# Cu–Ag on a rotating disk: a wrong composition and its repair

## Premises

A rotating disk collects metal A = Cu from Cu²⁺ and metal B = Ag from Ag⁺, so the numbers of electrons per atom are $z_A=2$ and $z_B=1$. We seek the atomic fractions $x_A$ and $x_B=1-x_A$ of the film under these premises:

- The flow is steady, laminar and incompressible, and the liquid sticks to the solid wall.
- The ions $j=A,B$ are dilute, with bulk concentrations $c_j$ and constant diffusivities $D_j$, and do not react in solution. Supporting electrolyte is in excess, so migration is dropped.
- Both ions are at their limiting currents: their concentrations vanish over the whole electrode. Each arriving ion stays as an atom, and no other electrode reaction runs.
- The Schmidt numbers $\nu/D_j$ are high, where $\nu$ is the kinematic viscosity. We take the limit of a thin diffusion layer, keeping the leading velocity terms at the wall and dropping diffusion along it.

Fluxes toward the wall and cathodic current densities count as positive. At radius $s$ and height $y$ close to the disk, the von Kármán flow has radial and normal velocities

$$u=Ksy,\qquad v=-Ky^2,\qquad K=a\,\Omega^{3/2}\nu^{-1/2},$$

where $\Omega$ is the angular speed and $a$ is a pure number.

Take $c_A$ = 15 mol/m³, $c_B$ = 10 mol/m³ and $\Omega$ = 100 rad/s. The assumed parameters of our model bath are $D_A$ = 7.0 × 10⁻¹⁰ m²/s, $D_B$ = 1.6 × 10⁻⁹ m²/s, $\nu$ = 1.0 × 10⁻⁶ m²/s and $a$ = 0.51. They give Schmidt numbers of 1430 and 625. The currents and compositions below belong to this model.

## The wrong attempt

**This attempt is wrong.** One of its three lines is faulty, and primes mark the results that rest on it.

**Line 1.** The Levich equation, with Faraday constant $F$ and gamma function $\Gamma$, gives the limiting current densities

$$i_j=z_jF\,c_jD_j^{2/3}\,\frac{(K/3)^{1/3}}{\Gamma(4/3)}. \tag{1}$$

Thus $i_A$ = 142 A/m² and $i_B$ = 81.9 A/m².

**Line 2.** The metals enter the film in the ratio of their currents, $x'_A/x'_B=i_A/i_B$.

**Line 3.** Cancelling the common factors gives

$$\frac{x'_A}{x'_B}=\frac{z_A}{z_B}\,\frac{c_A}{c_B}\left(\frac{D_A}{D_B}\right)^{2/3}\qquad\text{(wrong)}.$$

The ratio comes out as 1.73, a film with 63.4 at.% Cu.

## The symptom

> **Predict.** Give both ions the same diffusivity and the same bulk concentration. What film must grow, and what does Line 3 say?

The two ions now obey the same transport equation with the same boundary conditions, because charge does not enter transport without migration. They arrive in equal numbers, so the film is half copper. Line 3 gives two Cu atoms per Ag atom, which violates the conservation of atoms.

> **Predict.** Return to the model bath. If the film had the claimed composition, how much of the total current would copper need?

The total is $i=i_A+i_B$ = 223 A/m². The claimed film takes $z_Ax'_A+z_Bx'_B$ electrons per atom on average, so copper needs

$$i'_A=i\,\frac{z_Ax'_A}{z_Ax'_A+z_Bx'_B}. \tag{2}$$

This is 173 A/m², which exceeds copper's limiting current density by 22%. The attempt deposits copper faster than its own Line 1 lets copper arrive.

## The faulty line

> **Predict.** Which line confuses two different things that can be counted?

It is Line 2. A current counts electrons, whereas an atomic fraction counts atoms. By Faraday's law the molar flux of metal is $J_j=i_j/(z_jF)$, so the line must read

$$\frac{x_A}{x_B}=\frac{J_A}{J_B}=\frac{i_A/z_A}{i_B/z_B}. \tag{3}$$

The attempt counted each copper atom twice, once for each of its electrons. It thereby multiplied the atomic ratio by $z_A/z_B$.

## The mended derivation

We now compute the fluxes directly, for a planar or axisymmetric wall. Let $s$ run along the wall from the electrode's upstream edge or from the centre of the disk. Let $r(s)$ be the distance from the axis, with $r=1$ for planar flow, and let the wall shear rate $\beta(s)$ be positive for $s>0$. The leading velocity along the wall and the continuity equation give

$$u=\beta y,\qquad v=-\frac{y^2}{2r}\,\frac{d(r\beta)}{ds}.$$

The local concentration $C_j$ does not depend on the angle about the axis, so the swirl drops out of its balance:

$$u\,\frac{\partial C_j}{\partial s}+v\,\frac{\partial C_j}{\partial y}=D_j\,\frac{\partial^2C_j}{\partial y^2}. \tag{4}$$

The boundary conditions are $C_j=0$ at the wall and $C_j\to c_j$ far from it, and the incoming liquid is undepleted.

> **Predict.** How does the thickness $\delta_j$ of the diffusion layer scale with $D_j$?

Convection scales as $\beta\delta_jc_j/s$ and diffusion as $D_jc_j/\delta_j^2$, so their balance gives $\delta_j\propto D_j^{1/3}$. To confirm this, put $C_j=c_jf(\eta)$ with $\eta=y/\delta_j(s)$. Equation (4) becomes

$$\frac{d^2f}{d\eta^2}+3\eta^2\frac{df}{d\eta}=0$$

provided that

$$\delta_j^2\left[\beta\,\frac{d\delta_j}{ds}+\frac{\delta_j}{2r}\,\frac{d(r\beta)}{ds}\right]=3D_j.$$

This condition is linear in $\delta_j^3$ and has the integrating factor $(r\beta)^{3/2}$. The product $\delta_j^3(r\beta)^{3/2}$ vanishes at $s=0$, because the layer starts from zero thickness at an edge and stays finite at the disk centre. Hence

$$\delta_j=D_j^{1/3}h(s),\qquad h^3=\frac{9}{(r\beta)^{3/2}}\int_0^s r\sqrt{r\beta}\;d\tilde s. \tag{5}$$

The profile with $f(0)=0$ and $f(\infty)=1$ is

$$f(\eta)=\frac{1}{\Gamma(4/3)}\int_0^\eta e^{-t^3}\,dt.$$

Fick's law at the wall then gives

$$J_j=\frac{D_jc_j}{\Gamma(4/3)\,\delta_j}=\frac{c_jD_j^{2/3}}{\Gamma(4/3)\,h(s)}. \tag{6}$$

On the disk $r=s$ and $\beta=Ks$, so $h^3=3/K$. Multiplying (6) by $z_jF$ recovers (1), which confirms Line 1.

> **Predict.** Which factors of (6) survive in the ratio of the two fluxes?

Flow speed and position enter through $h(s)$, which is the same for both ions and cancels. Equation (3) becomes

$$\boxed{\frac{x_A}{x_B}=\frac{c_A}{c_B}\left(\frac{D_A}{D_B}\right)^{2/3}} \tag{7}$$

Under the stated premises the composition is independent of flow speed, position and valence. Quadrupling $\Omega$ doubles both fluxes and leaves their ratio unchanged. Line 3 is also independent of $\Omega$, so checking for that independence would not reveal the slip.

## The size of the error

The model fluxes are $J_A$ = 7.34 × 10⁻⁴ mol/(m² s) and $J_B$ = 8.49 × 10⁻⁴ mol/(m² s).

| Quantity | Wrong | Mended |
|---|---|---|
| Atomic ratio Cu/Ag | 1.73 | 0.864 |
| Cu content (at.%) | 63.4 | 46.4 |
| Ag content (at.%) | 36.6 | 53.6 |
| Cu current density needed, by (2) (A/m²) | 173 | 142 |

The mended composition needs a copper current equal to the limiting one, so the symptom is gone. The slip doubles the atomic ratio and turns a silver-rich film into a copper-rich one.

> **Predict.** Does the copper fraction double as well?

It does not. With $\rho$ the correct ratio (7), the fraction is $x_A=\rho/(1+\rho)$, and its error is

$$x'_A-x_A=\frac{2\rho}{1+2\rho}-\frac{\rho}{1+\rho}=\frac{1}{3+2\rho+1/\rho}.$$

The denominator is smallest at $\rho=1/\sqrt2$, where the error reaches $3-2\sqrt2$, or 17.2 percentage points. In the model bath the error is 17.0 percentage points.

> **Predict.** You want a film with equal numbers of Cu and Ag atoms and mix the bath according to Line 3. What grows?

Equation (7) calls for $c_A/c_B=(D_B/D_A)^{2/3}$, which is 1.74. Line 3 prescribes half of that, 0.868. This bath gives $\rho=1/2$, so the film is one third copper instead of one half.

How far does Line 3 mislead for other baths? The plot shows the Cu content against $c_A/c_B$ at the model diffusivities: on the logarithmic axis the wrong curve is the mended one shifted to the left by the factor $z_A/z_B=2$, so it overstates the copper in every bath, least where one metal dominates. It reaches one half at $c_A/c_B$ = 0.868, where the mended curve gives only one third and a ratio of 1.74 is needed instead.

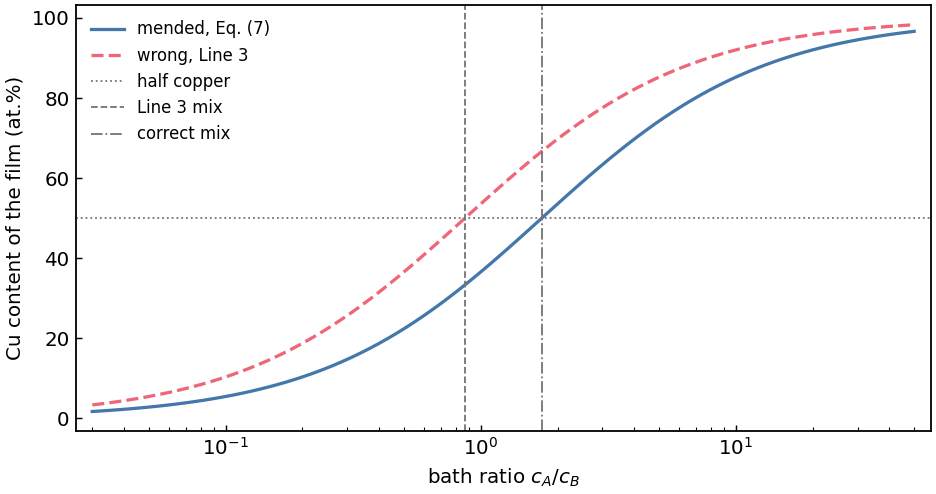

